## Phonon-limited saturation current in a degenerate oxide channel

A uniform two-dimensional electron gas of sheet density $n$ is driven by an electric field of magnitude $\mathcal E$. The elementary charge is $q>0$. The field points along $-x$, so the electrons drift along $+x$, and $J$ denotes the magnitude of the current per unit channel width. Four premises define the model.

1. **Band.** The electrons occupy one subband of one valley, with twofold spin degeneracy and the isotropic energy $E=\hbar^2k^2/2m$, measured from the subband bottom.
2. **Distribution.** The occupation is 1 inside a circle of radius $k_F$ centred at $\mathbf k_0=k_0\hat{\mathbf x}$ and 0 outside it. The distribution keeps this form under the field and the collisions, so at fixed density the shift $k_0$ is its single variable.
3. **Phonons.** Optical phonons have the energy $\hbar\omega$ at every in-plane wave vector, with $\omega$ an angular frequency. The lattice is at zero temperature and emitted phonons are removed, so there is no absorption. Emission conserves spin and requires an empty final state.
4. **Rate.** An electron with $E>\hbar\omega$ in an otherwise empty band emits at a rate $1/\tau$ that is independent of $E$, and all directions of its final wave vector are equally probable. The momentum balance consists of the field term and the emission term. *Fast emission* means the limit $\tau\to0$ at fixed field.

### Problem 1. Density and current of a shifted circle

Express the density, the drift velocity and the current in terms of $k_F$ and $k_0$. Find the density of states and the Fermi energy of the unshifted gas.

**Solution.** With both spins there are $2/(2\pi)^2$ states per unit area of the channel and per unit area of the $\mathbf k$ plane. Write $\mathbf k=\mathbf k_0+\mathbf p$, with $\mathbf p$ in polar coordinates $(p,\phi)$. The occupied states are those with $p<k_F$, so

$$
n=\frac{2}{(2\pi)^2}\int_0^{k_F}\!\!\int_0^{2\pi}p\,d\phi\,dp=\frac{k_F^2}{2\pi},
\qquad k_F=\sqrt{2\pi n}. \tag{1}
$$

The radius is thus fixed by the density, whatever the shift. A state has the velocity $\hbar k_x/m=\hbar(k_0+p\cos\phi)/m$ along $x$. The term in $\cos\phi$ integrates to zero, which leaves the mean velocity and the current

$$
v=\frac{\hbar k_0}{m},\qquad J=qnv. \tag{2}
$$

The number of states per unit area below the energy $E$ is $k^2/2\pi=mE/\pi\hbar^2$. The density of states $D$ is therefore constant, and the Fermi energy of the unshifted gas is proportional to $n$:

$$
D=\frac{m}{\pi\hbar^2},\qquad E_F=\frac{\hbar^2k_F^2}{2m}=\frac nD. \tag{3}
$$

### Problem 2. Front and rear of the circle

Let the relative shift $s=k_0/k_F$ lie between 0 and 1. The states of energy $E$ form a ring of radius $k$ about the origin. Find which part of each ring is occupied. Hence find the upper edge $E_+$ of the occupied energies, the lower edge $E_-$ of the empty energies, and their difference.

**Solution.** A state of wave number $k$, at the angle $\varphi$ from the $x$ axis, is occupied if $k^2-2kk_0\cos\varphi+k_0^2<k_F^2$. This is the condition

$$
\cos\varphi>c(k),\qquad c(k)=\frac{k^2+k_0^2-k_F^2}{2kk_0}. \tag{4}
$$

Define $k_\pm=k_F\pm k_0$, both positive because $s<1$. Then

$$
1-c=\frac{(k_+-k)(k+k_-)}{2kk_0},\qquad
1+c=\frac{(k-k_-)(k+k_+)}{2kk_0}. \tag{5}
$$

The signs of these expressions separate three ranges.

- For $k<k_-$, $c<-1$ and the ring is full.
- For $k_-<k<k_+$, the arc $|\varphi|<\theta$ is occupied, where $\theta=\arccos c$. The occupied fraction of the ring is $\theta/\pi$.
- For $k>k_+$, $c>1$ and the ring is empty.

The occupied arc shrinks to a point at the *front* of the circle, $\mathbf k=k_+\hat{\mathbf x}$. The empty arc shrinks to a point at the *rear*, $\mathbf k=-k_-\hat{\mathbf x}$. The energies of these two points are the required edges:

$$
E_\pm=\frac{\hbar^2(k_F\pm k_0)^2}{2m}=E_F(1\pm s)^2. \tag{6}
$$

The squares of $k_F$ and $k_0$ cancel in the difference, and Eq. (2) gives

$$
E_+-E_-=4sE_F=\frac{2\hbar^2k_Fk_0}{m}=2\hbar k_Fv. \tag{7}
$$

### Problem 3. The emission threshold and the square-root law

(a) Find the drift velocity $v_s$ at which emission begins, supposing that this happens at $s<1$, and find the corresponding current $J_s$.

(b) A gate sets the density according to $qn=CV_{\rm ov}$, where $C$ is a constant capacitance per unit area and $V_{\rm ov}$ is the gate voltage above threshold. Find the transconductance per unit width, $g_m=dJ_s/dV_{\rm ov}$.

**Solution.** (a) Emission takes an electron from the energy $E$ to $E'=E-\hbar\omega$. The initial ring holds occupied states if $E<E_+$, and the final ring holds empty states if $E'>E_-$. By premise 4, any direction on the first ring is coupled to any direction on the second. The emitting electrons are therefore those with

$$
E_-+\hbar\omega<E<E_+. \tag{8}
$$

This interval is empty as long as $E_+-E_-\le\hbar\omega$. In that range the exclusion principle blocks every emission, even when many electrons have energies above $\hbar\omega$. The field then moves the circle freely, according to $\hbar\,dk_0/dt=q\mathcal E$, until

$$
E_+-E_-=\hbar\omega. \tag{9}
$$

With Eq. (7) this reads $2\hbar k_Fv_s=\hbar\omega$. Inserting $k_F$ from Eq. (1) gives

$$
\boxed{\;v_s=\frac{\omega}{2k_F}=\frac{\omega}{2\sqrt{2\pi n}},\qquad
J_s=qnv_s=\frac{q\omega\sqrt n}{2\sqrt{2\pi}}\;} \tag{10}
$$

Problem 6 shows that fast emission holds the drift at this threshold, so that $v_s$ and $J_s$ are the saturation velocity and the saturation current.

The mass is absent from Eq. (10). At a given velocity the shift $k_0$ is proportional to $m$, while the energy difference per unit shift, $2\hbar^2k_F/m$, is proportional to $1/m$. The density enters twice: the number of carriers grows as $n$, and their limiting velocity falls as $n^{-1/2}$, so the current grows as $n^{1/2}$.

(b) Substituting $n=CV_{\rm ov}/q$ and differentiating gives

$$
J_s=\omega\sqrt{\frac{qCV_{\rm ov}}{8\pi}},\qquad g_m=\frac{J_s}{2V_{\rm ov}}. \tag{11}
$$

The transconductance falls as $V_{\rm ov}^{-1/2}$.

### Problem 4. The range of densities

Turn the condition that the shift be smaller than the Fermi radius into a condition on the density. Find the threshold velocity when this condition fails, and show how the two results join.

**Solution.** By Eqs. (7) and (9), the relative shift at threshold is

$$
s_0=\frac{\hbar\omega}{4E_F}=\frac{n_c}{n},\qquad n_c=\frac{m\omega}{4\pi\hbar}, \tag{12}
$$

where Eq. (3) was used for $E_F$. The condition $s_0<1$ is therefore equivalent to

$$
n>n_c,\qquad\text{that is,}\qquad E_F>\frac{\hbar\omega}{4}. \tag{13}
$$

The mass, which cancels from the current, sets the lower end of the density range.

Now take $n<n_c$. While $s<1$, the difference $E_+-E_-$ stays below $4E_F<\hbar\omega$, so the circle reaches $s=1$ without emitting. For $s>1$ the origin lies outside the circle. All states with $k_x<0$ are then empty, and every ring down to zero energy contains empty states. The lower edge of the empty energies is now the subband bottom, and emission begins when the front reaches $E_+=\hbar\omega$. With $k_\omega=\sqrt{2m\omega/\hbar}$, this means $k_F+k_0=k_\omega$, and the threshold velocity is

$$
v_<=\frac{\hbar}{m}\left(k_\omega-k_F\right),\qquad n<n_c. \tag{14}
$$

As $n\to0$ it tends to $\sqrt{2\hbar\omega/m}$, the speed of a single electron of energy $\hbar\omega$.

To compare the two expressions, write $\omega=\hbar k_\omega^2/2m$ and subtract:

$$
\frac{\omega}{2k_F}-v_<=\frac{\hbar\,(k_\omega-2k_F)^2}{4mk_F}. \tag{15}
$$

The right side has a double zero at $k_F=k_\omega/2$, which is $n=n_c$. The two branches thus meet with the same value, $\sqrt{\hbar\omega/2m}$, and the same slope. Below $n_c$ the right side is positive, so Eq. (10) used outside its range overestimates the threshold.

### Problem 5. The wave vector of the first phonon

Derive both thresholds again from energy conservation in the frame that moves with the electrons. Find the wave vector of the first phonon that can be emitted.

**Solution.** In terms of $\mathbf p=\mathbf k-\mathbf k_0$, the energy is

$$
E=\frac{\hbar^2p^2}{2m}+\hbar vp_x+\frac{mv^2}{2}.
$$

Emission of a phonon of in-plane wave vector $\mathbf Q$ takes $\mathbf p$ to $\mathbf p-\mathbf Q$ and lowers $E$ by $\hbar\omega$. Hence

$$
\frac{\hbar^2}{2m}\left(|\mathbf p-\mathbf Q|^2-p^2\right)=\hbar\,(vQ_x-\omega). \tag{16}
$$

The initial state has $p<k_F$ and the final state has $|\mathbf p-\mathbf Q|>k_F$. The left side is therefore positive: it is the energy of an excitation of the unshifted gas.

For $Q\le2k_F$, both states can lie arbitrarily close to the Fermi circle, and the lower bound of the left side is zero. For $Q>2k_F$, the left side, $\hbar^2(Q^2-2\mathbf p\cdot\mathbf Q)/2m$, is smallest when $\mathbf p$ is parallel to $\mathbf Q$ and has the length $k_F$. Its lower bound is then $\hbar^2Q(Q-2k_F)/2m$. The right side is largest for $\mathbf Q$ along $x$. Emission at the wave number $Q$ thus requires $v>v_{\min}(Q)$, with

$$
v_{\min}(Q)=
\begin{cases}
\dfrac{\omega}{Q}, & Q\le2k_F,\\[2ex]
\dfrac{\omega}{Q}+\dfrac{\hbar\,(Q-2k_F)}{2m}, & Q>2k_F.
\end{cases} \tag{17}
$$

The first branch decreases with $Q$. The second has the derivative $\hbar/2m-\omega/Q^2$, which is negative for $Q<k_\omega$ and positive for $Q>k_\omega$.

If $n>n_c$, then $2k_F>k_\omega$ and the second branch rises throughout. The minimum lies at $Q=2k_F$ and equals $\omega/2k_F$, in agreement with Eq. (10). The first phonon carries an electron across the diameter of the circle, from front to rear, and $v_s$ is the phase velocity $\omega/Q$ of that phonon.

If $n<n_c$, the minimum lies on the second branch at $Q=k_\omega$. Its value is $\hbar(k_\omega-k_F)/m$, in agreement with Eq. (14).

### Problem 6. Fast emission holds the drift at threshold

Take $n>n_c$ and a drift velocity $v=v_s(1+\eta)$ with $\eta>0$ and $s=s_0(1+\eta)<1$.

(a) Write the number $W$ of emissions and the momentum loss $P$, both per unit area and time, as integrals over energy.

(b) Evaluate both to leading order in $\eta$.

(c) Find the steady drift in a field, and take the limit of fast emission.

**Solution.** (a) Let $k$ and $\theta$ belong to the initial ring at the energy $E$, and $k'$ and $\theta'$ to the final ring at $E-\hbar\omega$. The occupied fraction of the first is $\theta/\pi$, and the empty fraction of the second is $(\pi-\theta')/\pi$. Integration over the interval (8) gives

$$
W=\frac{D}{\pi^2\tau}\int_{E_-+\hbar\omega}^{E_+}\theta\,(\pi-\theta')\,dE. \tag{18}
$$

The mean of $k_x$ over the occupied initial arc is $k\sin\theta/\theta$. Its mean over the empty final arc is $-k'\sin\theta'/(\pi-\theta')$. The difference of these means, multiplied by $\hbar$, is the mean momentum lost in one emission. Weighting the integrand of Eq. (18) with it gives

$$
P=\frac{\hbar D}{\pi^2\tau}\int_{E_-+\hbar\omega}^{E_+}
\left[k\,(\pi-\theta')\sin\theta+k'\,\theta\sin\theta'\right]dE. \tag{19}
$$

(b) By Eqs. (7) and (10), the interval of integration has the width

$$
\delta=E_+-E_--\hbar\omega=\eta\,\hbar\omega=4s_0E_F\,\eta.
$$

Put $\epsilon=E_+-E$, so that the final energy lies $\delta-\epsilon$ above $E_-$. For small $\delta$ the initial states are close to the front and the final states close to the rear.

Near the front, $1-c\simeq\theta^2/2$. Equation (5) gives $1-c\simeq(k_+-k)/(sk_+)$, and the parabolic band gives $(k_+-k)/k_+\simeq\epsilon/2E_+$. The same steps apply to $1+c\simeq(\pi-\theta')^2/2$ near the rear. Together they yield

$$
\theta\simeq\sqrt{\frac{\epsilon}{sE_+}},\qquad
\pi-\theta'\simeq\sqrt{\frac{\delta-\epsilon}{sE_-}}. \tag{20}
$$

At leading order $s$ may be replaced by $s_0$, and Eq. (6) gives $\sqrt{E_+E_-}=E_F(1-s_0^2)$. The remaining integral is the area of a semicircle of diameter $\delta$:

$$
\int_0^\delta\sqrt{\epsilon(\delta-\epsilon)}\,d\epsilon=\frac{\pi\delta^2}{8}.
$$

With $DE_F=n$, Eq. (18) becomes

$$
W\simeq\frac{D\,\delta^2}{8\pi\tau s_0E_F(1-s_0^2)}
=\frac{2n}{\pi\tau}\,\frac{s_0\,\eta^2}{1-s_0^2}. \tag{21}
$$

In Eq. (19), $\sin\theta\simeq\theta$ and $\sin\theta'\simeq\pi-\theta'$, while $k+k'\simeq k_++k_-=2k_F$. Each emission therefore removes the momentum $2\hbar k_F$, as found in Problem 5. Since $\hbar k_Fs_0=mv_s$,

$$
P\simeq2\hbar k_FW\simeq\frac{4nmv_s}{\pi\tau}\,\frac{\eta^2}{1-s_0^2}. \tag{22}
$$

(c) The momentum balance is

$$
nm\,\frac{dv}{dt}=qn\mathcal E-P. \tag{23}
$$

Starting from rest, the velocity rises to the first value at which $P=qn\mathcal E$. This value lies above $v_s$, because $P$ vanishes up to the threshold. At any fixed $\eta>0$ the integral in Eq. (19) is positive and independent of $\tau$, so $P$ exceeds $qn\mathcal E$ once $\tau$ is short enough. The steady velocity then lies below $v_s(1+\eta)$. Since $\eta$ can be chosen arbitrarily small, $v\to v_s$ and $J\to J_s$ as $\tau\to0$, at any fixed nonzero field.

Equation (22) gives the leading term of the approach to this limit:

$$
\frac{J}{J_s}-1=\eta\simeq\sqrt{\frac{\pi(1-s_0^2)}{4}\,\frac{\mathcal E}{\mathcal E_0}},
\qquad \mathcal E_0=\frac{mv_s}{q\tau}. \tag{24}
$$

Emission is thus fast when $\mathcal E\ll\mathcal E_0$, that is, when the momentum $q\mathcal E\tau$ supplied during one emission time is small compared with the drift momentum $mv_s$. Equation (10) is the saturation law under premises 1 to 4, in this limit and for $n>n_c$.

### Problem 7. A model InGaZnO channel

A model channel stands for the InGaZnO film of a transistor stacked above logic, at a sheet density of 2 × 10¹³ cm$^{-2}$. It obeys premises 1 to 4, with an assumed phonon energy of 60 meV and an assumed effective mass of 0.3 $m_e$, where $m_e$ is the free-electron mass. All results below are those of this model.

(a) Find the saturation velocity and the saturation current.

(b) Check that the shift is smaller than the Fermi radius. For an assumed film thickness $t$ = 3 nm, with hard walls and the same mass across the film, check that the occupied states lie below the second subband.

(c) Tabulate the threshold velocity and current from 10¹² to 4 × 10¹³ cm$^{-2}$. Find the transconductance at 2 × 10¹³ cm$^{-2}$ if this density is reached at an assumed overdrive of 2 V.

(d) For an assumed emission time $\tau$ = 10 fs, find the field at which the current exceeds $J_s$ by the fraction $\eta$ = 0.1.

**Solution.** (a) The phonon has the angular frequency $\omega$ = 9.12 × 10¹³ s$^{-1}$, and Eq. (1) gives $k_F$ = 1.12 nm$^{-1}$. From Eq. (10), the saturation velocity is $v_s$ = **4.07 × 10⁶ cm/s** and the saturation current is $J_s$ = **1.30 mA/µm**. The assumed mass enters neither value.

(b) Equation (3) gives $E_F$ = 160 meV, which exceeds $\hbar\omega/4$ = 15 meV. By Eq. (12), the critical density is $n_c$ = 1.88 × 10¹² cm$^{-2}$ and the relative shift is $s_0$ = 0.0940. The shift, $k_0$ = 0.105 nm$^{-1}$, is smaller than the Fermi radius, as Eq. (10) requires. Solved for the mass, condition (13) reads $m<4\pi\hbar n/\omega$, so at this density it is met by any mass below 3.19 $m_e$.

By Eq. (6), the front lies at $E_+$ = 191.0 meV and the rear at $E_-$ = 131.0 meV, one phonon energy apart. Between hard walls the subband bottoms are at $j^2\pi^2\hbar^2/2mt^2$, with $j=1,2,\dots$, so the second lies above the first by

$$
\Delta=\frac{3\pi^2\hbar^2}{2mt^2}.
$$

Here $\Delta$ = 418 meV, which exceeds $E_+$. Every occupied state lies below the second subband, and emission, which lowers the energy, cannot carry an electron into it.

(c) The first density in the table is below $n_c$ and takes Eq. (14), with $J=qnv_<$. The other three are above $n_c$ and take Eq. (10).

| $n$ (cm$^{-2}$) | $k_0/k_F$ | Threshold velocity (cm/s) | Current (mA/µm) |
|---|---|---|---|
| 10¹² | 1.74 | 1.69 × 10⁷ | 0.270 |
| 5 × 10¹² | 0.376 | 8.13 × 10⁶ | 0.651 |
| 2 × 10¹³ | 0.0940 | 4.07 × 10⁶ | 1.30 |
| 4 × 10¹³ | 0.0470 | 2.87 × 10⁶ | 1.84 |

From the second row to the third, the density rises by a factor of 4, the velocity halves and the current doubles. In the last row $E_+$ = 350 meV, still below $\Delta$. At the density of the third row, Eq. (11) gives $g_m$ = 0.326 mS/µm.

The threshold velocity, plotted against density for $\hbar\omega$ = 60 meV and $m$ = 0.3 $m_e$, falls as $n^{-1/2}$ above $n_c$ = 1.88 × 10¹² cm$^{-2}$, where its two branches join with the same value and slope. Toward lower densities it bends below the continuation of Eq. (10) and approaches the single-electron speed $\sqrt{2\hbar\omega/m}$ = 2.65 × 10⁷ cm/s.

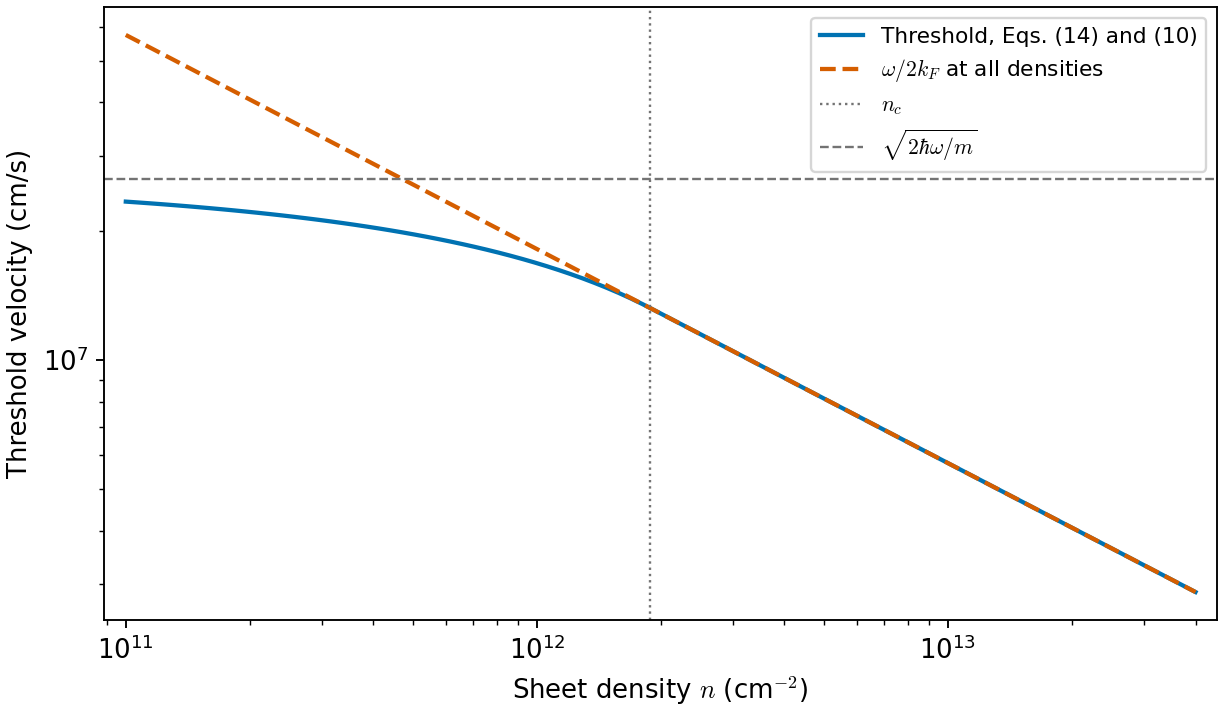

(d) The field scale of Eq. (24) is $\mathcal E_0$ = 69.4 kV/cm. Solved for the field, the leading-order relation is

$$
\mathcal E\simeq\frac{4\eta^2}{\pi(1-s_0^2)}\,\mathcal E_0,
$$

which gives 0.891 kV/cm. Numerical integration of Eq. (19) at $s=s_0(1+\eta)$, with the angles taken from Eq. (4), gives the field without expansion in $\eta$: $\mathcal E=P/qn$ = 0.798 kV/cm. By the argument of Problem 6(c), at any nonzero field up to this value the steady current of the model channel lies between the square-root value of 1.30 mA/µm and 1.43 mA/µm.